# Thermodynamic factor of an interacting adatom chain

## Premises and conventions

I consider one straight row of equivalent adsorption sites on a terrace, with spacing $a$. The premises are:

1. Site $i$ holds $n_i=0$ or $n_i=1$ adatom.
2. Each occupied nearest-neighbour pair costs an energy $w$, with $w>0$ for repulsion and $w<0$ for attraction. There is no other interaction.
3. A single adatom contributes a site free energy $\varepsilon$ that does not depend on coverage.
4. The row is in equilibrium at temperature $T$ and chemical potential $\mu$. I close it into a ring of $M$ sites and take $M\to\infty$.

The coverage is $\theta=\langle n_i\rangle$, with $0<\theta<1$. I write

$$q=e^{-w/kT},\qquad z=e^{(\mu-\varepsilon)/kT},$$

with $w$ finite, so that $q>0$. The quantity I want is the thermodynamic factor

$$\Gamma=\frac{1}{kT}\frac{\partial\mu}{\partial\ln\theta}\bigg|_T .$$

At fixed $T$ the differential of $\ln z$ is $d\mu/kT$. Therefore

$$\Gamma=\frac{\theta}{z\,\partial\theta/\partial z}. \tag{1}$$

The task is to find $\theta(z)$, differentiate it, and express the result through $\theta$.

## Step 1: partition function

The grand partition function is

$$\Xi=\sum_{\{n_i\}}\prod_{i=1}^{M} z^{n_i}q^{\,n_in_{i+1}},\qquad n_{M+1}=n_1 .$$

I split each factor $z^{n_i}$ equally between the two bonds that meet at site $i$. Each bond then carries the weight $z^{(n+n')/2}q^{nn'}$, which is an element of the matrix

$$\mathsf T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&zq\end{pmatrix}.$$

The sum over all occupations is a matrix product closed on itself, so $\Xi=\operatorname{Tr}\mathsf T^M$.

I check the counting on a ring of four sites. Of the six ways to place two adatoms, four make a neighbouring pair and two do not. Three adatoms make two pairs, and four make four. Direct counting thus gives

$$\Xi_4=1+4z+(2+4q)z^2+4q^2z^3+q^4z^4,$$

which equals $\operatorname{Tr}\mathsf T^4$.

The trace of $\mathsf T$ is $1+zq$ and its determinant is $-z(1-q)$. Its eigenvalues therefore satisfy

$$\lambda^2-(1+zq)\lambda-z(1-q)=0, \tag{2}$$

$$\lambda_\pm=\frac{1+zq\pm S}{2},\qquad S=\sqrt{(1-zq)^2+4z}. \tag{3}$$

Since $1+zq>0$ and $S>0$, I have $\lambda_+>|\lambda_-|$. With $r=\lambda_-/\lambda_+$,

$$\frac{\ln\Xi}{M}=\ln\lambda_++\frac{1}{M}\ln\left(1+r^M\right).$$

Because $|r|<1$, the last term and its first two derivatives with respect to $\ln z$ vanish as $M\to\infty$: they contain powers of $r$ that grow with $M$, multiplied by at most one power of $M$. I can therefore differentiate $\ln\lambda_+$ alone.

## Step 2: coverage

The mean number of adatoms is $z\,\partial\ln\Xi/\partial z$. Per site this gives

$$\theta=\frac{z}{\lambda_+}\frac{\partial\lambda_+}{\partial z}.$$

I apply $z\,\partial/\partial z$ to equation (2) at $\lambda=\lambda_+$:

$$(2\lambda_+-1-zq)\,z\frac{\partial\lambda_+}{\partial z}=zq\lambda_++z(1-q).$$

The bracket on the left is $S$ by equation (3). The right-hand side is $\lambda_+^2-\lambda_+$ by equation (2). Dividing by $S\lambda_+$,

$$\theta=\frac{\lambda_+-1}{S}=\frac12\left(1+\frac{zq-1}{S}\right). \tag{4}$$

## Step 3: the square root in terms of coverage

Equation (4) says $2\theta-1=(zq-1)/S$. Hence

$$4\theta(1-\theta)=1-(2\theta-1)^2=\frac{S^2-(zq-1)^2}{S^2}=\frac{4z}{S^2}. \tag{5}$$

Now I define

$$B=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/kT}\right)}$$

and insert equation (5):

$$B^2=\frac{S^2-4z(1-q)}{S^2}=\frac{(1-zq)^2+4zq}{S^2}=\frac{(1+zq)^2}{S^2}.$$

Both $1+zq$ and $S$ are positive, so the positive root is

$$B=\frac{1+zq}{S}. \tag{6}$$

## Step 4: differentiate the coverage

From the definition of $S$,

$$z\frac{\partial S}{\partial z}=\frac{zq(zq-1)+2z}{S}.$$

Differentiating equation (4) then gives

$$2z\frac{\partial\theta}{\partial z}=\frac{zq}{S}-\frac{(zq-1)\left[zq(zq-1)+2z\right]}{S^3}.$$

I put both terms over $S^3$, using $S^2=(zq-1)^2+4z$. The terms $zq(zq-1)^2$ cancel, leaving

$$2z\frac{\partial\theta}{\partial z}=\frac{4z^2q-2z(zq-1)}{S^3}=\frac{2z(1+zq)}{S^3}.$$

By equation (5), $z/S^2=\theta(1-\theta)$. By equation (6), $(1+zq)/S=B$. Thus

$$z\frac{\partial\theta}{\partial z}=\theta(1-\theta)B. \tag{7}$$

The right-hand side is positive. Equation (4) also gives $\theta\to0$ for $z\to0$ and $\theta\to1$ for $z\to\infty$. Each coverage between 0 and 1 therefore belongs to one value of $\mu$, and the inversion in equation (1) is legitimate.

Inserting equation (7) into equation (1), I obtain

$$\boxed{\Gamma=\frac{1}{kT}\frac{\partial\mu}{\partial\ln\theta}=\frac{1}{(1-\theta)B}} \tag{8}$$

No correlation has been truncated, so this is the exact result for the infinite chain under premises 1–4.

For $w=0$, $B=1$ and $\Gamma=1/(1-\theta)$, which is the site-exclusion factor. For $w>0$, $q<1$ makes $B<1$, and repulsion raises $\Gamma$. For $w<0$, $B>1$, and attraction lowers it.

Repulsion raises a hump in $\Gamma$ near half filling, whereas attraction first pulls $\Gamma$ below 1 and lets it rise again only at higher coverage. The curves show equation (8) as a function of $\theta$ on a logarithmic scale, each at a fixed $w/kT$ of 3, 0 or $-$3.

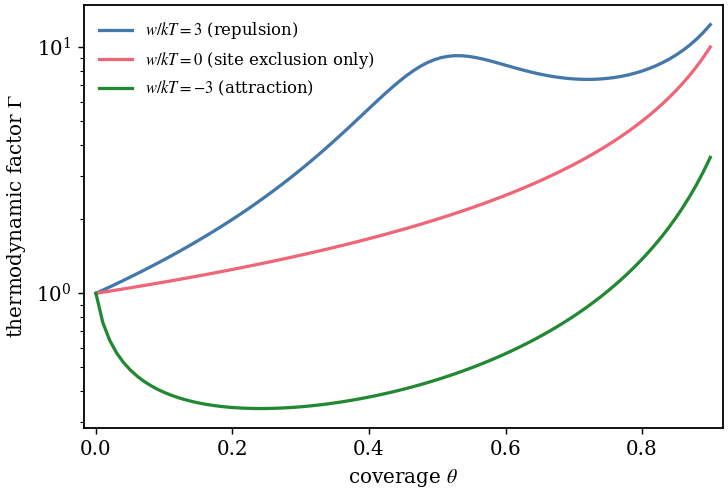

The chemical potential itself follows from $B+2\theta-1=2zq/S$ and $B-2\theta+1=2/S$. Their ratio is $zq$, so

$$\mu=\varepsilon+w+kT\ln\frac{B-1+2\theta}{B+1-2\theta}. \tag{9}$$

## Step 5: check through the correlations

I want a second route to equation (7), through fluctuations. Let $\mathsf P=\operatorname{diag}(0,1)$ be the occupation matrix, and let the normalized eigenvectors of $\mathsf T$ be

$$v_+=(c,s),\qquad v_-=(-s,c),\qquad c^2+s^2=1.$$

For $M\to\infty$ the mean occupation is $v_+^{\mathsf T}\mathsf P v_+=s^2$, so $s^2=\theta$. The off-diagonal element is $v_+^{\mathsf T}\mathsf P v_-=sc$. Inserting the two eigenvectors between the occupation matrices at distance $j$ gives

$$\langle n_in_{i+j}\rangle-\theta^2=s^2c^2r^{j}=\theta(1-\theta)r^{j}. \tag{10}$$

Equations (3) and (6) turn the eigenvalue ratio into

$$r=\frac{1+zq-S}{1+zq+S}=\frac{B-1}{B+1}.$$

Summing equation (10) over all distances, with both directions counted, gives the number variance per site:

$$\frac{\operatorname{Var}N}{M}=\theta(1-\theta)\left(1+2\sum_{j=1}^{\infty}r^j\right)=\theta(1-\theta)\frac{1+r}{1-r}=\theta(1-\theta)B .$$

In the grand canonical ensemble this variance per site is $z\,\partial\theta/\partial z$. The result agrees with equation (7). It also gives $\operatorname{Var}N/\langle N\rangle=1/\Gamma$: a large thermodynamic factor means suppressed number fluctuations.

## Step 6: from jump to collective diffusivity

For the transport statement I add three premises. The hops obey detailed balance, the fields and gradients are weak, and they vary slowly enough for a local linear current law.

Let $\Delta x_i$ be the displacement of adatom $i$ during time $t$, counted without wrapping around the ring. The jump diffusivity is defined by

$$D_J=\lim_{t\to\infty}\frac{1}{2Nt}\left\langle\left(\sum_{i=1}^{N}\Delta x_i\right)^2\right\rangle .$$

By the Einstein relation of linear response, a weak force $f$ on every adatom produces the mean drift velocity $D_Jf/kT$. With $n=\theta/a$ adatoms per length, the current in the presence of a force and a density gradient is

$$J=\frac{nD_J}{kT}f-D_c\frac{\partial n}{\partial x},$$

which defines the collective diffusivity $D_c$.

To fix $D_c$, I let the force come from a static potential, $f=-\partial U/\partial x$, and let the row equilibrate. Detailed balance makes $J=0$. Equilibrium also makes $\mu(\theta(x))+U(x)$ uniform, where $\mu(\theta)$ is the function in equation (9). Hence

$$f=\frac{\partial\mu}{\partial x}=\frac{\partial\mu}{\partial n}\frac{\partial n}{\partial x}.$$

Setting the current to zero for a nonzero density gradient gives

$$D_c=D_J\frac{n}{kT}\frac{\partial\mu}{\partial n}=D_J\,\Gamma=\frac{D_J}{(1-\theta)B}. \tag{11}$$

The last step uses $n\,\partial/\partial n=\theta\,\partial/\partial\theta$ at constant $a$. Both diffusivities in equation (11) are taken at the same coverage and temperature.

## Numerical illustration: half-filled repulsive chain

I take $\theta=1/2$ and $w/kT=$ 3. At half filling $4\theta(1-\theta)=1$, so the square root reduces to

$$B=e^{-w/2kT},\qquad \Gamma=2e^{w/2kT}.$$

The values for this model chain are:

| Quantity | Value |
|---|---|
| $B$ | 0.223 |
| Correlation ratio $r=(B-1)/(B+1)$ | −0.635 |
| Probability that a given neighbour of an adatom is occupied, $\theta+(1-\theta)r$ | 0.182 |
| $\operatorname{Var}N/\langle N\rangle=1/\Gamma$ | 0.112 |
| $\Gamma=D_c/D_J$ | 8.96 |

The negative $r$ makes the correlations alternate in sign from site to site. The thermodynamic factor exceeds the site-exclusion value of 2 by the factor $e^{w/2kT}=$ 4.48. The collective diffusivity of this half-filled chain is therefore 8.96 times its jump diffusivity.